# Minimum gas dose for splitting is independent of crack density

Gas-filled cracks on an implanted plane split off a layer once they cover a critical fraction $\theta_c$ of that plane. For an ideal gas at temperature $T$, the number of trapped molecules per unit area needed for this is

$$F_c=\frac{4G_c\,\theta_c}{3kT},$$

where $G_c$ is the fracture energy and $k$ is Boltzmann's constant. The number of cracks per unit area does not appear, and neither does the stiffness of the solid.

## Premises and conventions

1. The solid is linear elastic and isotropic, with Young's modulus $E$ and Poisson ratio $\nu$. Write $E'=E/(1-\nu^2)$.
2. The cracks are circular ("penny") cracks in one plane. They do not overlap, and their distance from every free surface is large compared with their radius $a$. Each one is treated as if it were alone in an infinite solid, up to the fraction $\theta_c$.
3. The gas pressure $p$ is the only load.
4. Each crack holds a fixed number $N$ of molecules of an ideal gas at temperature $T$.
5. $G_c$ is the energy needed per unit area of crack. One unit of crack area has two faces, so reversible cleavage with surface energy $\gamma$ per face has $G_c=2\gamma$.
6. Each crack starts smaller than its equilibrium size and grows until it reaches equilibrium.
7. Splitting begins when the cracked area fraction $\theta$ reaches $\theta_c$.

The dose $F$ counts gas **molecules in the cracks** per unit area of the plane. It is converted to implanted hydrogen atoms further below.

## Step 1: volume and elastic energy of one crack

Sneddon's solution for a penny crack under uniform internal pressure gives the full opening between the faces at distance $r$ from the centre:

$$w(r)=\frac{8p}{\pi E'}\sqrt{a^2-r^2}.$$

Integrating over the crack gives its volume:

$$V=\int_0^a w(r)\,2\pi r\,dr=\frac{16\,p\,a^3}{3E'}.$$

Solved for the pressure, this reads $p=3E'V/(16a^3)$. The elastic energy is the work done in opening the crack from zero volume at fixed radius:

$$U(V,a)=\int_0^V\frac{3E'v}{16a^3}\,dv=\frac{3E'V^2}{32a^3}=\frac{1}{2}pV.$$

## Step 2: the fracture condition

The energy release rate $G$ is the elastic energy released per unit of new crack area. At fixed volume the gas does no work, so $G$ follows from $U$ alone. With $A=\pi a^2$ and $dA=2\pi a\,da$,

$$G=-\frac{1}{2\pi a}\left(\frac{\partial U}{\partial a}\right)_V=\frac{3U}{2\pi a^2}=\frac{3U}{2A}.$$

The second equality uses $(\partial U/\partial a)_V=-3U/a$, which follows from $U\propto a^{-3}$ at fixed $V$. Inserting $U=pV/2$ gives

$$pV=\frac{4}{3}\,G\,A .$$

Inserting $V$ from Step 1 gives the equivalent form $G=4p^2a/(\pi E')$.

At equilibrium $G=G_c$, and therefore

$$pV=\frac{4}{3}\,G_cA. \tag{1}$$

Equation (1) is purely mechanical: no gas law has been used so far.

## Step 3: insert the gas law

For an ideal gas $pV=NkT$. Equation (1) becomes

$$A=\frac{3NkT}{4G_c}. \tag{2}$$

The equilibrium area is proportional to the number of molecules. Each molecule therefore supports the same crack area, $3kT/(4G_c)$, whether its crack is large or small.

## Step 4: the equilibrium is stable

At fixed $N$ and $T$, the free energy of the solid, the gas and the crack faces is, up to a constant,

$$\Phi(V,a)=\frac{3E'V^2}{32a^3}-NkT\ln V+\pi a^2G_c.$$

Setting $\partial\Phi/\partial V=0$ gives the pressure balance

$$\frac{3E'V}{16a^3}=\frac{NkT}{V},\qquad\text{so}\qquad V^2=\frac{16a^3NkT}{3E'}.$$

This is a minimum in $V$, because both terms of $\partial^2\Phi/\partial V^2=3E'/(16a^3)+NkT/V^2$ are positive. With this volume the elastic energy equals $NkT/2$, which does not depend on $a$. What remains is

$$\Phi(a)=\text{const}-\frac{3}{2}NkT\ln a+\pi a^2G_c.$$

The modulus has moved into the constant. The first derivative,

$$\frac{d\Phi}{da}=-\frac{3NkT}{2a}+2\pi aG_c,$$

vanishes at the area given by equation (2). The second derivative, $3NkT/(2a^2)+2\pi G_c$, is positive. A crack below the equilibrium radius thus lowers its free energy by growing, and growth beyond that radius would raise it.

## Step 5: sum over all cracks

Let a plane of area $S$ contain cracks $i=1,2,\dots$ with $N_i$ molecules each. Equation (2) holds for every crack separately, so

$$\theta=\frac{1}{S}\sum_iA_i=\frac{3kT}{4G_c}\,\frac{1}{S}\sum_iN_i=\frac{3FkT}{4G_c}. \tag{3}$$

Only the total amount of gas survives the sum. The cracks may be few or many, equal or unequal.

Since $\theta$ rises linearly with $F$, any dose below

$$F_c=\frac{4G_c\theta_c}{3kT} \tag{4}$$

leaves $\theta$ below $\theta_c$. This makes $F_c$ the minimum dose.

**Conversion to implanted hydrogen.** A hydrogen molecule contains two atoms. If a fraction $\eta\le1$ of the implanted atoms ends up as molecules in the cracks, the required atom dose is

$$D=\frac{2F_c}{\eta}\ \ge\ 2F_c .$$

## What crack density does change

For $n$ equal cracks per unit area, $\theta_c=n\pi a^2$ fixes the radius, and $G=G_c$ fixes the pressure:

$$a=\sqrt{\frac{\theta_c}{\pi n}},\qquad p=\sqrt{\frac{\pi E'G_c}{4a}}\ \propto\ n^{1/4}.$$

More numerous cracks are smaller and hold gas at higher pressure. This shows where the ideal-gas premise enters. Suppose that each molecule excludes a volume $b$, so that $p(V-Nb)=NkT$. Then $pV=N(kT+pb)$, and equation (1) gives

$$F_b=\frac{4G_c\theta_c}{3(kT+pb)}=\frac{F_c}{1+pb/kT}. \tag{5}$$

Because $p$ depends on $n$, this dose does too. Independence of crack density is thus a property of the ideal gas, recovered from equation (5) as $pb/kT\to0$.

## Numerical illustration: hydrogen-implanted germanium

Consider a model germanium donor wafer bonded to a germanium handle wafer and split at 350 °C. The bonded pair is treated as one continuous solid. Each wafer has an assumed thickness of 500 µm, and the implanted plane lies an assumed 1 µm from the bond, inside the donor. The nearest free surface is then 499 µm away.

Further assumed parameters are:

- fracture energy $G_c$ = 1 J/m²
- coalescence fraction $\theta_c$ = 0.3
- excluded volume $b$ = 0.025 nm³ per molecule, used in equation (5) alone

**Dose.** Equation (4) gives $F_c$ = 4.65 × 10¹⁵ cm⁻² hydrogen molecules. With all implanted hydrogen trapped in the cracks ($\eta=1$), the minimum implanted dose is 9.30 × 10¹⁵ cm⁻² hydrogen atoms.

**Check at three crack densities.** The pressure requires a modulus. The compiled elastic constants of germanium are $C_{11}$ = 129 GPa, $C_{12}$ = 48 GPa and $C_{44}$ = 67 GPa (Råsander 2015). The model assumes that they also apply at the splitting temperature, and replaces the cubic crystal by an isotropic solid with the Voigt averages

$$\kappa=\frac{C_{11}+2C_{12}}{3},\qquad \mu=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad E'=\frac{4\mu(\mu+3\kappa)}{4\mu+3\kappa}.$$

This gives $E'$ = 141 GPa. For each assumed density $n$, the table lists the radius, the pressure, the ideal-gas dose computed from $F=npV/(kT)$ with $V$ from Step 1, and the dose from equation (5).

| $n$ (cm⁻²) | $a$ (µm) | $p$ (MPa) | ideal-gas $F$ (cm⁻²) | $F_b$ (cm⁻²) |
|---|---|---|---|---|
| 10⁴ | 30.9 | 59.8 | 4.65 × 10¹⁵ | 3.96 × 10¹⁵ |
| 4 × 10⁴ | 15.5 | 84.6 | 4.65 × 10¹⁵ | 3.73 × 10¹⁵ |
| 1.6 × 10⁵ | 7.73 | 120 | 4.65 × 10¹⁵ | 3.45 × 10¹⁵ |

All three radii are less than a tenth of the distance to the nearest free surface. The ideal-gas dose is the same in every row, although radius and pressure change. With excluded volume the required dose is lower, and it falls as the crack density rises. These doses belong to the model with its assumed parameters.

The plot below shows both doses as continuous functions of the crack density $n$, at 350 °C with $G_c$ = 1 J/m², $\theta_c$ = 0.3, $b$ = 0.025 nm³ and $E'$ = 141 GPa held fixed. The ideal-gas dose is a horizontal line, while the dose with excluded volume lies below it and moves further away as the cracks become more numerous.

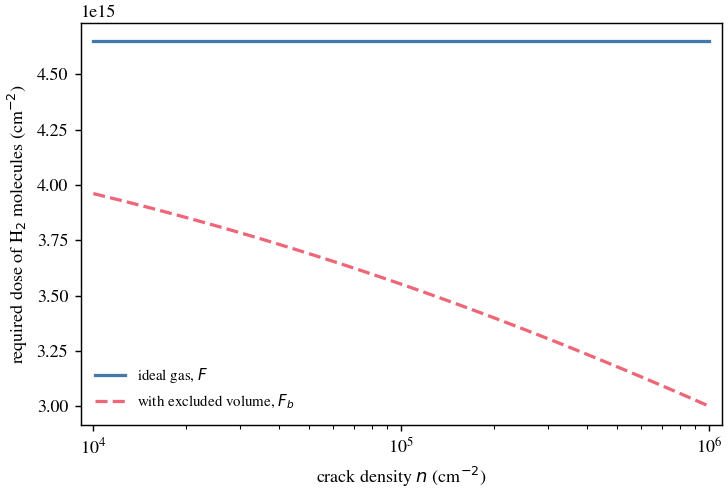

